# Which magnetic field drives a small hole in a metal sheet?

## Question

A plane wave at 10 GHz falls at right angles on a large flat copper sheet. The sheet has a circular hole of diameter 1 mm, and the wave brings 10 W/m². I want the power that comes out behind the sheet, treating the hole as a small magnetic dipole. Two magnetic fields offer themselves as the drive: the amplitude $H_0$ of the incident wave, and the field $2H_0$ at the surface of an unbroken sheet. Which one sets the dipole, and how far off is the answer if I take the other?

## Answer

The field at the unbroken sheet, $2H_0$, sets the dipole. With hole radius $a$, wavenumber $k=2\pi/\lambda$ and transmission $T$ normalised to the power falling on the hole area,

$$T=\frac{64}{27\pi^2}(ka)^4\left[1+\frac{22}{25}(ka)^2+\dots\right].$$

This is the Bethe–Bouwkamp result. Taking $H_0$ instead makes the leading term four times too small.

**Premises and conventions.** The copper sheet is modelled as a perfect conductor of zero thickness and infinite extent, with vacuum on both sides and $ka\ll1$. It fills the plane $z=0$, and the wave comes from $z<0$. Fields vary as $e^{-i\omega t}$ and amplitudes are peak values. The incident fields at $z=0$ are $E_0\hat{\mathbf x}$ and $H_0\hat{\mathbf y}$, with $E_0=Z_0H_0$ and $Z_0=\sqrt{\mu_0/\varepsilon_0}$. In the plane, $r$ is the distance from the hole's centre.

### The wrong attempt

**Everything in this section leads to a wrong answer.**

A small hole driven by a tangential magnetic field $H$ radiates into $z>0$ like a free magnetic dipole

$$m=-\frac83a^3H .$$

The wave that arrives has magnetic amplitude $H_0$, so

$$H=H_0,\qquad m_{\text{wrong}}=-\frac83a^3H_0 .$$

A free dipole sends $Z_0k^4m^2/(24\pi)$ into a half-space, so

$$P_{\text{wrong}}=\frac{8}{27\pi}Z_0H_0^2k^4a^6 .$$

Dividing by the power on the hole area, $\tfrac12Z_0H_0^2\,\pi a^2$, gives

$$T_{\text{wrong}}=\frac{16}{27\pi^2}(ka)^4 .$$

For the hole in question this is 7.24 × 10⁻⁶. **This value is wrong.**

### The symptom

The power law does not reveal the fault, since $T_{\text{wrong}}$ has the same factor $(ka)^4$ as the correct leading term. The magnetic field inside the hole does.

Let $h$ be the tangential magnetic field in the hole, just behind the sheet. Steps 2 and 3 below show that it is related to the dipole by $m=-\tfrac{16}{3}a^3h$. The wrong dipole therefore belongs to

$$h=\frac{H_0}{2}.$$

Just in front of the hole, the field is that of the unbroken sheet, $2H_0$, minus the same $h$ (step 1):

$$2H_0-\frac{H_0}{2}=\frac{3H_0}{2}.$$

So the tangential field would jump by $H_0$ across an opening that contains nothing but vacuum. Such a jump needs a surface current, and there is no conductor in the hole to carry it.

### The faulty line

The faulty line is $H=H_0$. The formula $m=-\tfrac83a^3H$ is sound, but its $H$ is the **short-circuit field**: the total tangential field on the lit face with the hole closed. There the reflected wave adds its own magnetic amplitude $H_0$, so the line must read

$$H=H_{\text{sc}}=2H_0 .$$

### The mended derivation

**Step 1: the field in the hole.** Close the hole first. For $z<0$ the incident and reflected waves give

$$\mathbf E=E_0\hat{\mathbf x}\,(e^{ikz}-e^{-ikz}),\qquad \mathbf H=H_0\hat{\mathbf y}\,(e^{ikz}+e^{-ikz}),$$

and for $z>0$ there is no field. At the lit face the electric field vanishes and $H_{\text{sc}}=2H_0$.

Opening the hole adds a scattered field on both sides. Its tangential electric field is the same on both faces of the hole and zero on the metal. The scattered fields on the two sides are therefore mirror images, with tangential $\mathbf E$ even in $z$ and tangential $\mathbf H$ odd. If the scattered field is $h\hat{\mathbf y}$ behind the hole, it is $-h\hat{\mathbf y}$ in front. Continuity of the total field demands

$$2H_0-h=h\quad\Rightarrow\quad h=H_0=\tfrac12H_{\text{sc}} .$$

**Step 2: the static problem behind the hole.** At distances much smaller than $\lambda$, write $\mathbf H=-\nabla\psi$ with $\nabla^2\psi=0$. On the metal $H_z=0$, so the potential for $z>0$ comes from the normal field in the hole:

$$\psi(\mathbf r)=\frac1{2\pi}\int_{\text{hole}}\frac{H_z(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dA' .$$

In the hole we need $\psi=-hy$. Try

$$H_z=-\frac{C\,y}{\sqrt{a^2-r^2}} .$$

To do the integral at a point in the hole, use polar coordinates centred on that point. Then $dA'/|\mathbf r-\mathbf r'|$ becomes $ds\,d\alpha$, where $s$ runs along a chord and $\alpha$ from 0 to $\pi$ turns the chord. Along each chord, $a^2-r'^2$ is the product of the distances to its two ends. The weight $1/\sqrt{a^2-r'^2}$ therefore gives $\pi$ times the value of $y'$ at the chord's midpoint. Averaged over all directions, the midpoint has height $y/2$. Hence

$$\int_{\text{hole}}\frac{y'}{\sqrt{a^2-r'^2}}\frac{dA'}{|\mathbf r-\mathbf r'|}=\frac{\pi^2}{2}\,y ,$$

so $\psi=-\pi Cy/4$, and the condition in the hole is met with $C=4h/\pi$.

**Step 3: the dipole.** For $a\ll|\mathbf r|\ll\lambda$ the potential becomes $\psi=p\,y/(2\pi|\mathbf r|^3)$ with

$$p=\int_{\text{hole}}yH_z\,dA=-\frac{4h}{\pi}\cdot\pi\cdot\frac{2a^3}{3}=-\frac83a^3h .$$

A free dipole $m\hat{\mathbf y}$ has $\psi=m\,y/(4\pi|\mathbf r|^3)$. Therefore

$$m=2p=-\frac{16}{3}a^3h=-\frac83a^3H_{\text{sc}}=-\frac{16}{3}a^3H_0 .$$

The normal electric field at the closed hole is zero, so no electric dipole is driven at this order.

**Step 4: the power.** The electric field of an in-plane magnetic dipole is normal to the sheet everywhere on $z=0$, so the free-dipole field meets the condition on the metal. Its power into $z>0$ is half of the full $Z_0k^4m^2/(12\pi)$:

$$P=\frac{Z_0k^4m^2}{24\pi}=\frac{32}{27\pi}Z_0H_0^2k^4a^6 .$$

Division by $\tfrac12Z_0H_0^2\,\pi a^2$ gives

$$T=\frac{64}{27\pi^2}(ka)^4$$

to leading order. With incident irradiance $S$, the transmitted power is

$$P=\frac{1024\pi^3}{27}\,\frac{S\,a^6}{\lambda^4}.$$

At fixed wavelength, halving the radius divides this power by 64.

### Where the 22/25 comes from

The next term needs the electric field in the hole to relative order $(ka)^2$. Measure lengths in units of $a$, and let $\kappa=ka$, $\rho=r/a$, with $\phi$ the angle from the $x$ axis. Write the tangential electric field as

$$\mathbf E\times\hat{\mathbf z}=-i\kappa E_0\,\mathbf g .$$

The field for $z>0$ then follows from the vector potential

$$\mathbf f=\frac1{2\pi}\int_{\text{hole}}\mathbf g\,\frac{e^{i\kappa R}}{R}\,dA',$$

where $R$ is the distance from the source point and $\mathbf E$ is proportional to $\nabla\times\mathbf f$. Step 1 holds at any frequency, so the tangential magnetic field in the hole is $H_0\hat{\mathbf y}$. Maxwell's equations turn this into

$$\kappa^2\mathbf f+\nabla(\nabla\cdot\mathbf f)=\hat{\mathbf y}\qquad(\rho<1,\ z=0),$$

with $\nabla$ acting in the plane. The divergence of this equation shows that $\nabla\cdot\mathbf f$ obeys the two-dimensional Helmholtz equation. The solution with the symmetry of the drive is proportional to $J_1(\kappa\rho)\sin\phi$. With one free number $\beta$ this gives

$$f_y=\frac{1-(1+\beta\kappa^2)\,[J_0(\kappa\rho)+J_2(\kappa\rho)\cos2\phi]}{\kappa^2},$$

$$f_x=\frac{(1+\beta\kappa^2)\,J_2(\kappa\rho)\sin2\phi}{\kappa^2}.$$

Now expand the kernel as $1/R+i\kappa-\kappa^2R/2+\dots$ and take $\mathbf g$ as polynomials divided by $\sqrt{1-\rho^2}$. The chord method of step 2 turns these into polynomials, which are matched to $\mathbf f$ power by power. The term $i\kappa$ adds a constant to $f_y$, and $\beta$ absorbs it.

One piece stays open: a density $1/\sqrt{1-\rho^2}$ has a constant potential and can be traded against $\beta$. The rim settles it. The electric field along the rim must vanish there, so the radial component of $\mathbf g$ may have no $1/\sqrt{1-\rho^2}$ singularity. The result is $g_y=u+v\cos2\phi$ and $g_x=-v\sin2\phi$, with

$$u=-\frac{1}{\pi\sqrt{1-\rho^2}}\left[\frac23(4-3\rho^2)+\frac{\kappa^2}{45}(56-40\rho^2+5\rho^4)\right],$$

$$v=-\frac{\rho^2}{\pi\sqrt{1-\rho^2}}\left[\frac23+\frac{\kappa^2}{15}(8-\rho^2)\right].$$

The radial component is $(u-v)\sin\phi$. At $\rho=1$ both brackets equal $\tfrac23+\tfrac{7}{15}\kappa^2$, so the singularity cancels as required.

In the direction of the unit vector $\mathbf n$, the far field is set by $\mathbf N=\int\mathbf g\,e^{-i\kappa\mathbf n\cdot\boldsymbol\rho}\,dA$. Expansion to order $\kappa^2$ gives

$$N_y=-\frac83\left[1+\kappa^2\left(\frac8{15}-\frac{n_x^2}{6}-\frac{n_y^2}{10}\right)\right],\qquad N_x=-\frac83\,\frac{\kappa^2n_xn_y}{15}.$$

The transmission is the integral over the half-space behind the sheet:

$$T=\frac{\kappa^4}{4\pi^3}\int_{n_z>0}|\mathbf n\times\mathbf N|^2\,d\Omega=\frac{64}{27\pi^2}\kappa^4\left[1+\frac{22}{25}\kappa^2+O(\kappa^4)\right].$$

The $\kappa^3$ correction to $\mathbf g$ is imaginary relative to the leading term, so it adds no $\kappa^3$ term to the bracket. The leading term agrees with step 4, which used a different route.

### The size of the error in your case

The wavelength is 30.0 mm and the radius is 0.500 mm, so $ka$ = 0.105. The powers below are for 10 W/m².

| Calculation | $T$ | Power behind the sheet |
|---|---|---|
| Wrong: drive $H_0$, leading term | 7.24 × 10⁻⁶ | 56.9 pW |
| Correct: drive $2H_0$, leading term | 2.90 × 10⁻⁵ | 227 pW |
| Correct, with the 22/25 term | 2.92 × 10⁻⁵ | 230 pW |

The wrong drive halves the dipole and so divides the leading-order power by four, an error of 6.02 dB. The 22/25 term raises $T$ by 0.97 percent, so it cannot make up the difference.

The two lines run parallel on logarithmic axes, with the correct one four times higher at every hole diameter. They show the leading-order power behind the sheet for the drives $2H_0$ and $H_0$, at a fixed frequency of 10 GHz and an irradiance of 10 W/m². The vertical line marks your hole, with its diameter of 1 mm.

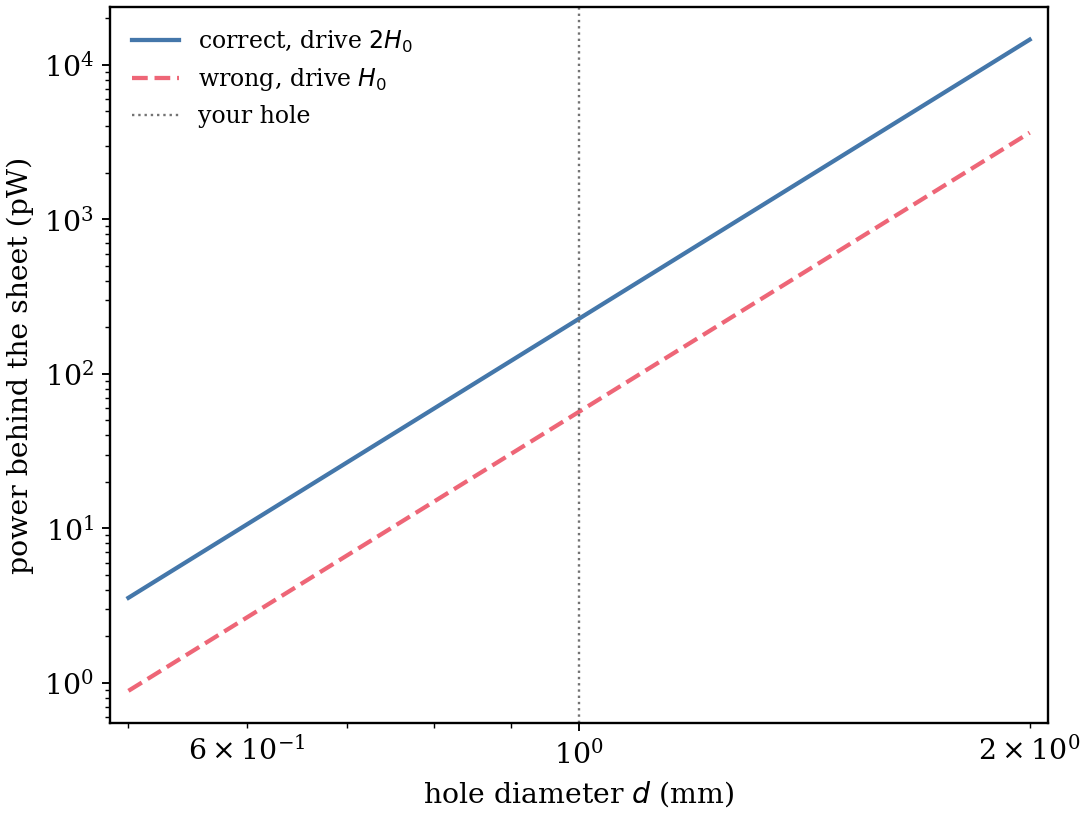

### A related slip: the full sphere

Suppose the drive is right but the dipole power is taken over the full sphere. The leading result is then

$$T_{\text{sphere}}=\frac{128}{27\pi^2}(ka)^4,$$

which is twice too large. The dipole $m$ describes the field for $z>0$. By the mirror symmetry of step 1, the scattered field for $z<0$ is that of a dipole $-m$, and its radiation stays on the lit side. Power behind the sheet must therefore be integrated over the half-space $z>0$.

Making both slips together gives $32(ka)^4/(27\pi^2)$, half the correct leading term. The two errors partly cancel, so check them separately:

- **Drive:** the tangential magnetic field must be continuous through the hole, which gives $h=H_0$.
- **Radiation:** the power must be collected over directions with $n_z>0$.